# How do I get an interstitial diffusivity from a barrier and two sets of vibrational modes?

I have a model silica network in which an O₂ molecule hops between equivalent cages. Each cage has $z$ exits and each hop has length $d$. I take an assumed barrier $E_m$ of 1.0 eV and want the diffusivity at 1000 °C from

$$D=\frac{zd^2}{6}\,\nu\,e^{-E_m/k_BT},\qquad \nu=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{i=1}^{N-1}\nu_i'},$$

where the $\nu_i$ are the frequencies at the minimum and the $\nu_i'$ are the real frequencies at the saddle point.

Why does the numerator have one more frequency than the denominator, what happened to the imaginary one, and where does $z/6$ come from? Can the formula be derived in two independent ways, and what does each assume?

---

## Answer

The first route below counts classical barrier crossings in equilibrium and follows one molecule on its random walk. The second computes a stationary current by quantum scattering, reads $D$ from Fick's law and takes the classical limit last.

### Common setup

The molecules are dilute and do not interact. A molecule and the network move on one Born–Oppenheimer surface $V$. Each cage holds one minimum, and each of its $z$ equivalent exits passes through one first-order saddle. The barrier $E_m$ is the difference in $V$ between saddle and minimum, without zero-point energy. Write $\beta=1/k_BT$ and take $\beta E_m\gg1$.

The hop vectors $\mathbf d_j$ out of every cage have length $d$ and obey

$$\sum_{j=1}^{z}\mathbf d_j=0,\qquad \sum_{j=1}^{z}d_{j\alpha}d_{j\gamma}=\frac{zd^2}{3}\,\delta_{\alpha\gamma},\tag{1}$$

where $\alpha$ and $\gamma$ label Cartesian components. The tetrahedral vectors $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each multiplied by $d/\sqrt3$, satisfy both conditions. So do their negatives, and hence so do cages arranged on a diamond net.

Molecule and network together have $N$ vibrational coordinates, with rigid translations of the whole system removed. The orientation of the molecule is confined, so its rotations count as librations. In mass-weighted normal coordinates the harmonic expansions at the minimum and at the saddle are

$$V_0=\frac12\sum_{i=1}^{N}(2\pi\nu_i)^2x_i^2,\tag{2}$$

$$V_s=E_m-\frac12(2\pi\nu_b)^2q^2+\frac12\sum_{i=1}^{N-1}(2\pi\nu_i')^2y_i^2.\tag{3}$$

Here $q$ is the unstable coordinate and $i\nu_b$ is its imaginary frequency. The quantities $\nu_i$, $\nu_i'$ and $\nu_b$ are positive and are measured in cycles per unit time. The harmonic approximation consists of using each expansion over the whole range of its coordinates.

### Route 1: equilibrium flux and a random walk

**The rate through one exit.** Let the nuclei be classical and in canonical equilibrium. Place a dividing surface at $q=0$ and count every outward crossing as a hop.

In a short time $\delta t$, a system with velocity $v=\dot q>0$ crosses if it lies within $v\,\delta t$ of the surface. Positions and velocities are statistically independent in the canonical distribution. The rate $\Gamma$ per exit is therefore the mean outward velocity times the probability density at the surface:

$$\Gamma=\frac{\int_0^\infty v\,e^{-\beta v^2/2}\,dv}{\int_{-\infty}^{\infty}e^{-\beta v^2/2}\,dv}\;\frac{\int_{q=0}e^{-\beta V}\,d^{N-1}y}{\int_{\text{cage}}e^{-\beta V}\,d^Nx}.\tag{4}$$

The two sets of normal coordinates differ by a shift and an orthogonal transformation, so no Jacobian appears.

The velocity factor equals $b=\sqrt{k_BT/2\pi}$. With (2) and (3), both configuration integrals split into Gaussians, and a mode of frequency $f$ contributes

$$\int_{-\infty}^{\infty}e^{-\beta(2\pi f)^2x^2/2}\,dx=\frac{b}{f}.$$

The cage has $N$ such factors. The surface has $N-1$, because $q$ is fixed on it. Thus

$$\Gamma=b\;\frac{b^{N-1}\big/\prod_i\nu_i'}{b^{N}\big/\prod_i\nu_i}\;e^{-\beta E_m}=\nu\,e^{-\beta E_m}.\tag{5}$$

All powers of $b$ cancel, which leaves a prefactor independent of temperature. The imaginary frequency is absent because there is no integration along $q$.

**The walk.** A molecule leaves any cage at the total rate $z\Gamma$, so the mean number of hops in a time $t$ is $\langle n\rangle=z\Gamma t$. Its displacement is $\mathbf R=\sum_{k=1}^{n}\boldsymbol\Delta_k$, where $\boldsymbol\Delta_k$ is the vector of hop $k$.

Let each hop take any of the $z$ exits with probability $1/z$, whatever happened before. By the first condition in (1), a hop then has zero mean for any given history, so the cross terms $\langle\Delta_{k\alpha}\Delta_{l\gamma}\rangle$ with $k\ne l$ vanish. By the second condition, each term with $k=l$ equals $d^2\delta_{\alpha\gamma}/3$. Hence

$$\langle R_\alpha R_\gamma\rangle=z\Gamma t\,\frac{d^2}{3}\,\delta_{\alpha\gamma}.$$

Einstein's relation for isotropic diffusion, $\langle R_\alpha R_\gamma\rangle=2Dt\,\delta_{\alpha\gamma}$, now gives

$$\boxed{D=\frac{zd^2}{6}\,\nu\,e^{-\beta E_m}}\tag{6}$$

The 6 is the product of the 2 in Einstein's relation and the 3 spatial dimensions.

### Route 2: quantum transmission and Fick's law

**Cages as reservoirs.** Let cage A contain a molecule with probability $w_A\ll1$ and be internally in equilibrium. A quantum state of energy $E$ with the molecule in A then has probability $w_Ae^{-\beta E}/Z_0$, where $Z_0$ is the vibrational partition function of the cage. Assume that each cage feeds the waves travelling toward a saddle with this probability, and absorbs arriving waves without reflection.

With $u=\beta hf$, an oscillator of frequency $f$ has the partition function

$$\sum_{n=0}^{\infty}e^{-(n+1/2)u}=\frac{1}{2\sinh(u/2)}=\frac{1}{u\,s(u)},\qquad s(u)\equiv\frac{\sinh(u/2)}{u/2}.\tag{7}$$

Write $u_i$, $u_i'$ and $u_b$ for the values of $u$ at $\nu_i$, $\nu_i'$ and $\nu_b$. Then $Z_0$ is the product of (7) over the $N$ cage modes. Define $Z_s$ as the product over the $N-1$ stable saddle modes.

**The current through one saddle.** The Hamiltonian with potential (3) separates. Each state $m$ of the stable oscillators, with energy $\varepsilon_m$, is a channel for one-dimensional motion along $q$. Let $\varepsilon$ be the energy of that motion, measured from the barrier top. Kemble's transmission probability for a parabolic barrier is the same in both directions:

$$P(\varepsilon)=\frac{1}{1+e^{-2\pi\varepsilon/h\nu_b}}.$$

States with momentum in an interval $dp$ number $dp/h$ per unit length and move with velocity $d\varepsilon/dp$. At unit occupation they carry a current $d\varepsilon/h$. The net current from A to a neighbour B is therefore $G\,(w_A-w_B)$, with

$$G=\frac{1}{hZ_0}\sum_m\int_{-\infty}^{\infty}P(\varepsilon)\,e^{-\beta(E_m+\varepsilon_m+\varepsilon)}\,d\varepsilon.$$

The channel sum gives $Z_s$. In the integral, substitute $\xi=e^{-2\pi\varepsilon/h\nu_b}$ and set $\sigma=u_b/2\pi$. Euler's integral $\int_0^\infty \xi^{\sigma-1}(1+\xi)^{-1}d\xi=\pi/\sin\pi\sigma$, which converges for $0<\sigma<1$, gives

$$\int_{-\infty}^{\infty}P(\varepsilon)\,e^{-\beta\varepsilon}\,d\varepsilon=\frac{h\nu_b}{2\sin(u_b/2)}=k_BT\,\frac{u_b/2}{\sin(u_b/2)},\qquad u_b<2\pi.$$

The cage has one more stable mode than the saddle, so (7) leaves one factor $\beta h$ in the ratio

$$\frac{Z_s}{Z_0}=\beta h\,\nu\,\frac{\prod_i s(u_i)}{\prod_i s(u_i')}.$$

This factor cancels the $k_BT/h$ in $G$, and

$$G=\nu\,Q\,e^{-\beta E_m},\qquad Q=\frac{u_b/2}{\sin(u_b/2)}\;\frac{\prod_{i=1}^{N}s(u_i)}{\prod_{i=1}^{N-1}s(u_i')}.\tag{8}$$

**The current through the network.** Impose an occupation $w=w_0+gX$ along a Cartesian axis $X$. The net outflow from any cage is $-Gg\sum_jd_{jX}$, which vanishes by (1), so this profile is stationary.

With $\rho$ cages per unit volume, the concentration is $c=\rho w$. There are $\rho z/2$ links per unit volume, since each link joins two cages. A link with projection $d_X$ cuts a plane normal to $X$ if its midpoint lies in a slab of thickness $|d_X|$ centred on that plane. It carries the current $-Gg|d_X|$ in the $+X$ direction. Averaged over the position of the plane, the flux density is

$$J=-\frac{\rho}{2}\,Gg\sum_{j=1}^{z}d_{jX}^2=-\frac{zd^2}{6}\,G\,\frac{dc}{dX}.$$

Comparison with Fick's law, $J=-D\,dc/dX$, gives

$$D=\frac{zd^2}{6}\,\nu\,Q\,e^{-\beta E_m}.\tag{9}$$

Here the 2 in the 6 comes from the sharing of links.

**The classical limit.** Expanding each factor of $Q$ in powers of $h$ gives

$$Q=1+\frac{1}{24}\Big(u_b^2+\sum_{i=1}^{N}u_i^2-\sum_{i=1}^{N-1}u_i'^2\Big)+O(h^4).$$

As $h\to0$, $Q\to1$ and (9) becomes (6). The imaginary frequency first enters at order $h^2$, which is why the classical formula does not contain it.

### Numbers for the model network

Assume a diamond net of cages with $z$ = 4 and $d$ = 0.5 nm. The frequencies in the table are also assumed model parameters. All other network modes are taken to be the same at both points, so they cancel from $\nu$ and $Q$.

| Mode | Minimum (THz) | Saddle (THz) |
|---|---|---|
| O₂ translation along the hop | 3 | imaginary, $\nu_b$ = 2.5 |
| O₂ transverse translation (two modes) | 3 | 5 |
| O₂ libration (two modes) | 2 | 4 |
| O–O stretch | 45 | 44 |
| Network mode that widens the exit | 12 | 13 |

At $T$ = 1273.15 K, $\beta E_m$ = 9.11, and the model gives:

- prefactor: $\nu$ = 0.255 THz
- rate per exit: $\Gamma$ = 2.80 × 10⁷ s⁻¹
- residence time: $1/z\Gamma$ = 8.91 ns
- diffusion prefactor: $zd^2\nu/6$ = 4.25 × 10⁻⁴ cm²/s
- **diffusivity: $D$ = 4.67 × 10⁻⁸ cm²/s**

The prefactor $\nu$ lies below every cage frequency in the table, because the transverse modes and librations stiffen at the saddle and enlarge the denominator.

For Route 2, $u_b$ = 0.0942, which meets the condition $u_b<2\pi$. The stretch has $u$ = 1.70 in the cage, so it is not classical by itself. Its factors in (8) are 1.124 at the minimum and 1.119 at the saddle, and they enter as a ratio. All modes together give $Q$ = 1.0012, so (6) and (9) differ by less than one percent for this model.

Temperature is varied in the plot below, with all frequencies held at their values in the table, to show $Q$, the ratio of the quantum diffusivity (9) to the classical one (6). The expansion to order $h^2$ is close to the full factor at 1000 °C, but on cooling it keeps rising, while the full $Q$ passes through a shallow maximum and falls below 1. Even at room temperature the two routes differ by less than two percent for these frequencies.

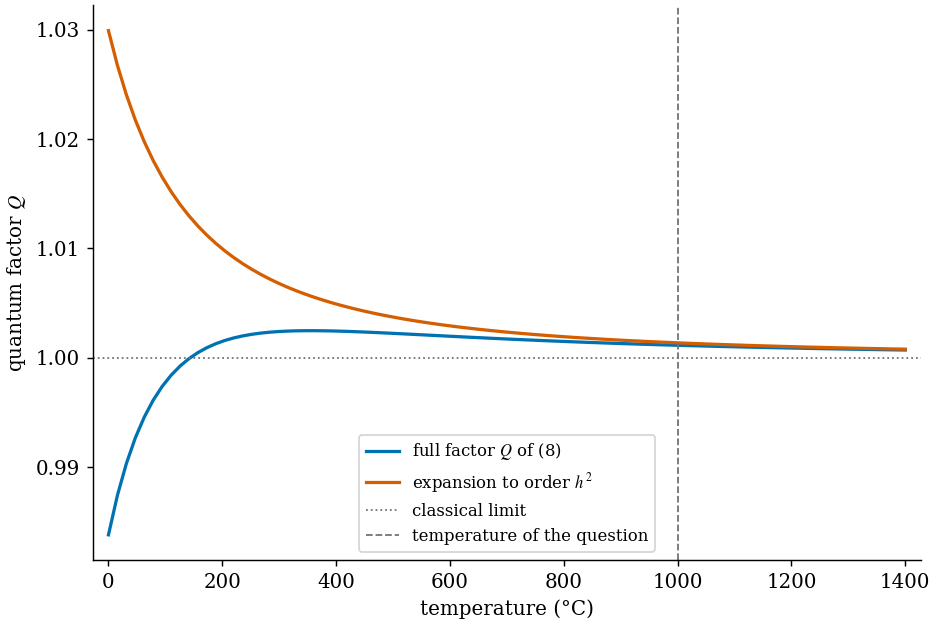

### What each route assumes

Both routes use dilute molecules, equivalent cages with one saddle per exit, the geometry (1), a barrier high compared with $k_BT$, and the harmonic forms (2) and (3). Their other premises differ:

| | Route 1 | Route 2 |
|---|---|---|
| Nuclear motion | Classical throughout | Quantum, with $h\to0$ taken last |
| Statistical state | Canonical equilibrium | Stationary current between cages, each in internal equilibrium |
| At the barrier | Every outward crossing is a hop | Separable motion with transmission $P(\varepsilon)$, and $u_b<2\pi$ |
| Loss of memory | The exit taken is independent of earlier hops | Cages absorb without reflection and emit thermally |
| Meaning of $D$ | Spreading of one tagged molecule | Flux per unit concentration gradient |

**Recrossing.** In the potential (3), a classical trajectory that leaves $q=0$ with velocity $v>0$ follows $q=(v/2\pi\nu_b)\sinh(2\pi\nu_bt)$ and does not return. Route 1's counting rule is thus a premise about the motion beyond the saddle region, and the absorbing cage plays the same part in Route 2. Every completed hop contains at least one outward crossing, so (4), evaluated with the full potential, is an upper bound on the classical equilibrium hop rate.

**Correlation.** Suppose that, at the same hop rate, successive hops obeyed $\langle\boldsymbol\Delta_k\cdot\boldsymbol\Delta_{k+l}\rangle=d^2a^l$ with $|a|<1$. At long times the cross terms in $\langle R^2\rangle$ would multiply $D$ by

$$1+2\sum_{l=1}^{\infty}a^l=\frac{1+a}{1-a}.$$

Route 1 sets $a=0$ directly. Route 2 sets it through the reservoir premise, since a cage that emits thermally keeps no record of the exit through which the molecule arrived.